# Fermi-level rise in a thin metal film at fixed electron density

**The statement under comment.** A film of thickness $d$ with hard walls holds free electrons at the bulk density $n$. To first order in $1/(k_0d)$, its smoothed Fermi wavevector $k_F$ exceeds the bulk value $k_0$ by

$$k_F-k_0=\frac{\pi}{4d},$$

and its Fermi energy, measured from the band bottom, exceeds the bulk value $E_0$ by the fraction

$$\frac{E_F-E_0}{E_0}=\frac{\pi}{2k_0d}.$$

**Premises.** The electrons are independent, with spin degeneracy 2 and a parabolic band of mass $m$, at zero temperature. The potential is zero for $0<z<d$ and infinite outside. Along the film the wavefunctions are periodic on a large area $A$. The bulk reference has the same $m$ and $n$, so that $n=k_0^3/(3\pi^2)$ and $E_0=\hbar^2k_0^2/(2m)$. For the film, $k_F$ is defined by $E_F=\hbar^2k_F^2/(2m)$, with the energy counted from the floor of the well.

The comments below take the phrases of the statement in turn.

## 1. "with hard walls": which values of $k_z$ count

The wavefunction must vanish at $z=0$, which leaves $\sin k_zz$. It must also vanish at $z=d$, which requires

$$k_z=\frac{\pi j}{d},\qquad j=1,2,3,\dots$$

Two exclusions matter for everything that follows.

- The value $j=0$ gives $\sin 0=0$ at every $z$. This is no state.
- The value $-j$ gives $-\sin(\pi jz/d)$. This is the state $j$ again with its sign reversed, so it must not be counted a second time.

The energies are

$$E=\frac{\hbar^2}{2m}\left[k_\parallel^2+\left(\frac{\pi j}{d}\right)^2\right],$$

where $k_\parallel$ is the length of the wavevector along the film. Each $j$ labels one subband.

## 2. "holds free electrons": the content of one subband

In subband $j$ the occupied states satisfy $k_\parallel^2<k_F^2-(\pi j/d)^2$. They fill a disc in the plane of the two parallel wavevector components. That plane contains $A/(2\pi)^2$ points per unit area, and each point takes two electrons. A disc of radius $\kappa$ therefore holds, per unit film area,

$$2\,\frac{\pi\kappa^2}{(2\pi)^2}=\frac{\kappa^2}{2\pi}.$$

The sheet density of the film is the sum over the subbands whose edge lies below the Fermi level:

$$N_s=\frac{1}{2\pi}\sum_{j=1}^{M}\left[k_F^2-\left(\frac{\pi j}{d}\right)^2\right],\qquad M=\left\lfloor\frac{k_Fd}{\pi}\right\rfloor .$$

If a subband edge coincides with the Fermi level, its term is zero. Including or omitting it makes no difference, and $N_s$ is a continuous function of $k_F$.

## 3. "at the bulk density": the condition that fixes $k_F$

Fixed density means $N_s=nd$: the number of electrons per unit volume between the walls equals that of the bulk. This follows from charge neutrality if a positive background of the bulk density fills the space between the walls and ends at them.

The condition becomes a relation between pure numbers with

$$x=\frac{k_Fd}{\pi},\qquad x_0=\frac{k_0d}{\pi}.$$

The left side is

$$N_s=\frac{\pi}{2d^2}\,S(x),\qquad S(x)=\sum_{j=1}^{M}(x^2-j^2),$$

and the right side is

$$nd=\frac{k_0^3d}{3\pi^2}=\frac{\pi x_0^3}{3d^2}.$$

Equating the two gives

$$S(x)=\tfrac23x_0^3 .$$

For $x>1$ the slope of $S$ between integers is $2Mx>0$, and $S$ is continuous and unbounded. Since $S(1)=0$, each $x_0>0$ has exactly one solution $x>1$.

## 4. The sum, done without approximation

The sum of the first $M$ squares is $M(M+1)(2M+1)/6$, hence

$$S=Mx^2-\frac{M(M+1)(2M+1)}{6}=Mx^2-\frac{M^3}{3}-\frac{M^2}{2}-\frac M6 .$$

Let $t=x-M$ be the fractional part of $x$, so that $0\le t<1$. Substituting $M=x-t$ and collecting powers of $x$ gives these coefficients:

- $x^3$: $1-\frac13=\frac23$.
- $x^2$: $-t+t-\frac12=-\frac12$.
- $x^1$: $-t^2+t-\frac16$.
- $x^0$: $\frac{t^3}{3}-\frac{t^2}{2}+\frac t6$.

With the abbreviations

$$B_2(t)=t^2-t+\tfrac16,\qquad B_3(t)=t^3-\tfrac32t^2+\tfrac12t,$$

the result is the identity

$$S(x)=\tfrac23x^3-\tfrac12x^2-x\,B_2(t)+\tfrac13B_3(t).$$

The fractional part has cancelled from the coefficient of $x^2$. That cancellation decides the first-order result, as comment 8 shows.

## 5. "smoothed": what is averaged

The identity writes $S$ as a polynomial in $x$ whose coefficients are periodic in $x$ with period 1. Smoothing means that each coefficient is replaced by its mean over one period.

The prescription is unambiguous because such a representation is unique. Suppose two of them agreed for all large $x$. At fixed $t$, their difference would be a polynomial with constant coefficients that vanishes at the infinitely many points $x=t+M$. All its coefficients would then be zero.

The two means are

$$\int_0^1B_2\,dt=\tfrac13-\tfrac12+\tfrac16=0,\qquad \int_0^1B_3\,dt=\tfrac14-\tfrac12+\tfrac14=0 .$$

The smoothed count is therefore

$$\bar S(x)=\tfrac23x^3-\tfrac12x^2,$$

or, in the original variables,

$$\bar N_s=\frac{k_F^3d}{3\pi^2}-\frac{k_F^2}{4\pi}.$$

The first term is the bulk density at wavevector $k_F$ times the thickness. The second does not depend on $d$: it is a surface term, shared by the two walls.

## 6. Where the surface term comes from

Extend the sum to all integers from $-M$ to $M$. The terms $j$ and $-j$ are equal, and the term $j=0$ is $x^2$, so

$$\sum_{j=-M}^{M}(x^2-j^2)=2S(x)+x^2 .$$

By comment 5 the smoothed right side is $\frac43x^3$, with no term in $x^2$. The full set of planes thus reproduces the volume of the Fermi sphere. The hard-wall sum takes half of this set after the plane $j=0$ has been removed. The removed plane contributes $-\frac12x^2$, which is the surface term.

Periodic conditions across the film provide a contrast. They allow $k_z=2\pi j/d$ for all integers $j$, including zero and both signs. With $X=x/2$ the sum becomes

$$\sum_j(x^2-4j^2)=4\sum_j(X^2-j^2),$$

and its smoothed value is $4\cdot\frac43X^3=\frac23x^3$. The surface term is absent, and the smoothed Fermi wavevector equals $k_0$. The rise is therefore a consequence of the walls and not of the discreteness of $k_z$ alone.

## 7. "exceeds the bulk value by $\pi/(4d)$": solving the cubic

The smoothed condition $\bar S(x)=\frac23x_0^3$, multiplied by $\frac32$, reads

$$x^3-\tfrac34x^2=x_0^3 .$$

The left side is not positive for $0\le x\le\frac34$ and increases strictly beyond $\frac34$, so there is one positive root. Since $x^3>x_0^3$, this root lies above $x_0$. The smoothed Fermi wavevector therefore rises at every thickness.

Let $\delta=x-x_0$. Factoring the difference of cubes gives

$$\delta=\frac{\frac34x^2}{x^2+xx_0+x_0^2}.$$

As $x_0\to\infty$, $x$ also grows without bound, and $(x_0/x)^3=1-3/(4x)\to1$. The denominator then approaches $3x^2$, so that

$$\delta\to\tfrac14 .$$

Since $k_F-k_0=\pi\delta/d$, the leading rise is

$$k_F-k_0=\frac{\pi}{4d}.$$

The expansion parameter is $1/x_0=\pi/(k_0d)$. "First order" refers to this parameter and not to $1/d$ in some chosen unit.

## 8. "to first order": the steps do not disturb the result

The unsmoothed condition, multiplied by $\frac32$, is

$$x^3-x_0^3=\tfrac34x^2+\tfrac32x\,B_2(t)-\tfrac12B_3(t).$$

Both $B_2$ and $B_3$ are bounded on $0\le t<1$. Divided by $x^2+xx_0+x_0^2$, their terms vanish as $x_0\to\infty$. The argument of comment 7 then gives $\delta\to\frac14$ again. Smoothing is thus not needed for the first-order result in a film.

The next order shows where the steps enter. With $x=x_0+\delta$ the condition becomes

$$3x_0^2\delta+3x_0\delta^2+\delta^3=\tfrac34(x_0+\delta)^2+\tfrac32(x_0+\delta)B_2-\tfrac12B_3 .$$

Division by $3x_0^2$ and rearrangement give

$$\delta-\tfrac14=\frac{1}{x_0}\left(\frac{\delta}{2}-\delta^2+\frac{B_2}{2}\right)+O(x_0^{-2}).$$

The bracket is bounded, so $\delta=\frac14+O(1/x_0)$. Using this inside the bracket yields

$$\delta=\frac14+\frac{a}{x_0}+O(x_0^{-2}),\qquad a=\frac1{16}+\frac{B_2(t)}{2}.$$

The smoothed cubic corresponds to $B_2=B_3=0$, hence to $a=\frac1{16}$.

Because $B_2=(t-\frac12)^2-\frac1{12}$ lies between $-\frac1{12}$ and $\frac16$, the coefficient $a$ lies between $\frac1{48}$ and $\frac7{48}$. It is positive for every $t$. For sufficiently large $k_0d$, the unsmoothed Fermi wavevector therefore lies above $k_0+\pi/(4d)$, whatever the position of the Fermi level between two subband edges.

## 9. "measured from the band bottom": the energy and its zero

The ratio of the Fermi energies is

$$\frac{E_F}{E_0}=\left(\frac{x}{x_0}\right)^2=1+\frac{2\delta}{x_0}+\frac{\delta^2}{x_0^2}.$$

Inserting $\delta$ from comment 8 gives

$$\frac{E_F-E_0}{E_0}=\frac{1}{2x_0}+\frac{2a+\frac1{16}}{x_0^2}+O(x_0^{-3}).$$

The leading term is

$$\frac1{2x_0}=\frac{\pi}{2k_0d}.$$

The factor 2 relative to the fractional rise of the wavevector, $\pi/(4k_0d)$, comes from $E\propto k^2$. In absolute terms the first-order rise is

$$E_F-E_0=\frac{\pi\hbar^2k_0}{4md}.$$

The band bottom here is the floor of the well, $E=0$. The lowest occupied state of the film lies higher, at $E_1=\hbar^2\pi^2/(2md^2)$, which is the fraction $1/x_0^2$ of $E_0$. Measuring $E_F$ from this subband edge therefore lowers the fractional rise by $1/x_0^2$. That changes the second order and leaves the first order as it stands.

The statement compares two energies that are each counted from their own band bottom. It becomes a statement about a common energy scale if the band bottoms of film and bulk are placed at the same potential.

## 10. The same term from the density near a wall

The surface term can also be found in real space. Place one wall at $z=0$ and the other at a distance $L\to\infty$. The normalised functions are $\sqrt{2/L}\,\sin qz$, and $q$ has the spacing $\pi/L$. Weighting each subband with its sheet density from comment 2 gives

$$n(z)=\frac1\pi\int_0^{k_F}2\sin^2(qz)\,\frac{k_F^2-q^2}{2\pi}\,dq=\frac1{2\pi^2}\int_0^{k_F}(k_F^2-q^2)(1-\cos2qz)\,dq .$$

The 1 in the last bracket yields the bulk density $k_F^3/(3\pi^2)$. The cosine yields the deficit near the wall. Integration by parts gives

$$\int_0^{k_F}(k_F^2-q^2)\cos2qz\,dq=\frac{\sin2k_Fz-2k_Fz\cos2k_Fz}{4z^3}.$$

With $u=2k_Fz$, the integral of this expression over $z$ from 0 to $\infty$ is

$$k_F^2\int_0^\infty\frac{\sin u-u\cos u}{u^3}\,du .$$

A primitive of the integrand is

$$-\frac{\sin u}{2u^2}+\frac{\cos u}{2u}+\frac12\,\mathrm{Si}(u),\qquad \mathrm{Si}(u)=\int_0^u\frac{\sin v}{v}\,dv .$$

It tends to 0 as $u\to0$, because the two terms $\mp1/(2u)$ cancel. It tends to $\pi/4$ as $u\to\infty$, because $\mathrm{Si}(\infty)=\pi/2$. The missing electrons per unit area of one wall are therefore

$$\frac1{2\pi^2}\cdot\frac{\pi k_F^2}{4}=\frac{k_F^2}{8\pi}.$$

Two walls, each taken with its own deficit, lack $k_F^2/(4\pi)$. This is the surface term of comment 5. The wavefunctions vanish at the walls, the layers beside them hold fewer electrons, and at fixed total number the Fermi level must rise to accommodate the remainder.

The distance $z$ from one wall, in units of $1/k_F$, is the variable in the plot of the density $n(z)$ relative to its bulk value $k_F^3/(3\pi^2)$, with $k_F$ held fixed and the other wall infinitely far away. The density starts from zero at the wall, overshoots the bulk value and then oscillates about it with decreasing amplitude. The deficit is concentrated in the layer next to the wall, and the later swings partly cancel one another.

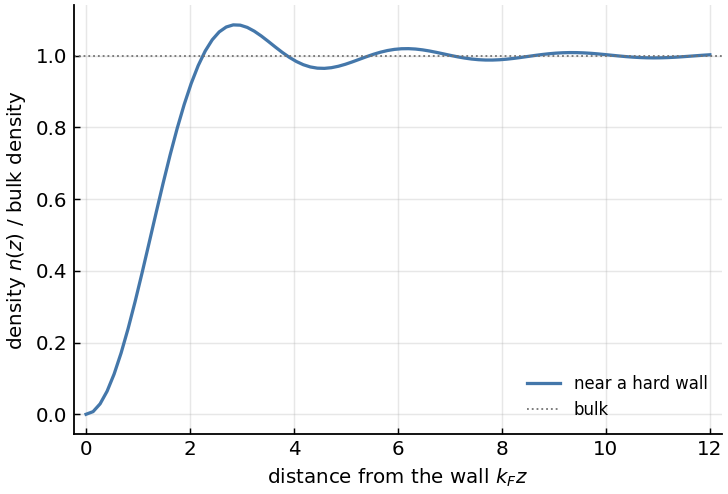

## 11. "thickness $d$": the position of the walls matters at the same order

Let the positive background keep the thickness $d$, and move each hard wall outward by a fixed length $b$. The electrons then occupy the thickness $d+2b$, while their number per area remains $nd$. The smoothed condition, multiplied by $3\pi^2$, becomes

$$k_F^3(d+2b)-\frac{3\pi}{4}k_F^2=k_0^3d .$$

Setting $k_F=k_0+\Delta k$ and keeping the terms that do not vanish as $d\to\infty$ leaves

$$3k_0^2d\,\Delta k+2bk_0^3-\frac{3\pi}{4}k_0^2=0,$$

so that

$$\Delta k=\frac1d\left(\frac\pi4-\frac{2bk_0}{3}\right).$$

The first-order rise vanishes for $b=3\pi/(8k_0)$. The value $\pi/(4d)$ therefore belongs to the premise $b=0$, in which the background ends at the hard walls.

## 12. "at fixed density": the companion case

Suppose instead that the Fermi wavevector is held at $k_0$, as by contact with a bulk reservoir whose band bottom is at the same potential. The smoothed mean density in the film is then

$$\frac{\bar N_s}{d}=\frac{k_0^3}{3\pi^2}-\frac{k_0^2}{4\pi d}=n\left(1-\frac{3\pi}{4k_0d}\right).$$

The density falls and the Fermi level stays. Restoring the density requires the fractional increase $3\pi/(4k_0d)$ to first order. Since the bulk density varies as $k^3$, the wavevector must grow by one third of that fraction, $\pi/(4k_0d)$, in agreement with comment 7.

## 13. Numerical illustration: a film 1.5 nm thick

A model metal film stands in for a gold film of thickness 1.5 nm. Its electron density is assumed to be 6 × 10²² cm$^{-3}$, and its band mass is assumed to be 1 times the free-electron mass. The results are those of the model, not of gold.

The bulk reference has

- $k_0=(3\pi^2n)^{1/3}$ = 12.1 nm$^{-1}$,
- $E_0=\hbar^2k_0^2/(2m)$ = 5.59 eV,
- $x_0=k_0d/\pi$ = 5.78.

The first-order formulas give a wavevector rise $\pi/(4d)$ of 0.524 nm$^{-1}$ and a fractional energy rise $\pi/(2k_0d)$ of 8.65 %.

Two further solutions test this estimate within the same model. The first is the root of the smoothed cubic in comment 7. The second is the unsmoothed condition of comment 3. Its solution has $M$ = 6 occupied subbands and follows from

$$x^2=\frac1M\left[\frac23x_0^3+\frac{M(M+1)(2M+1)}6\right].$$

| Solution | $k_F-k_0$ (nm$^{-1}$) | $E_F-E_0$ (eV) | $(E_F-E_0)/E_0$ (%) |
|---|---|---|---|
| First order | 0.524 | 0.483 | 8.65 |
| Smoothed cubic | 0.547 | 0.516 | 9.23 |
| Separate subbands | 0.568 | 0.537 | 9.61 |

The energy rises increase down the table. For this film the first-order formula gives a Fermi-level rise of 0.483 eV, and the sum over separate subbands gives 0.537 eV.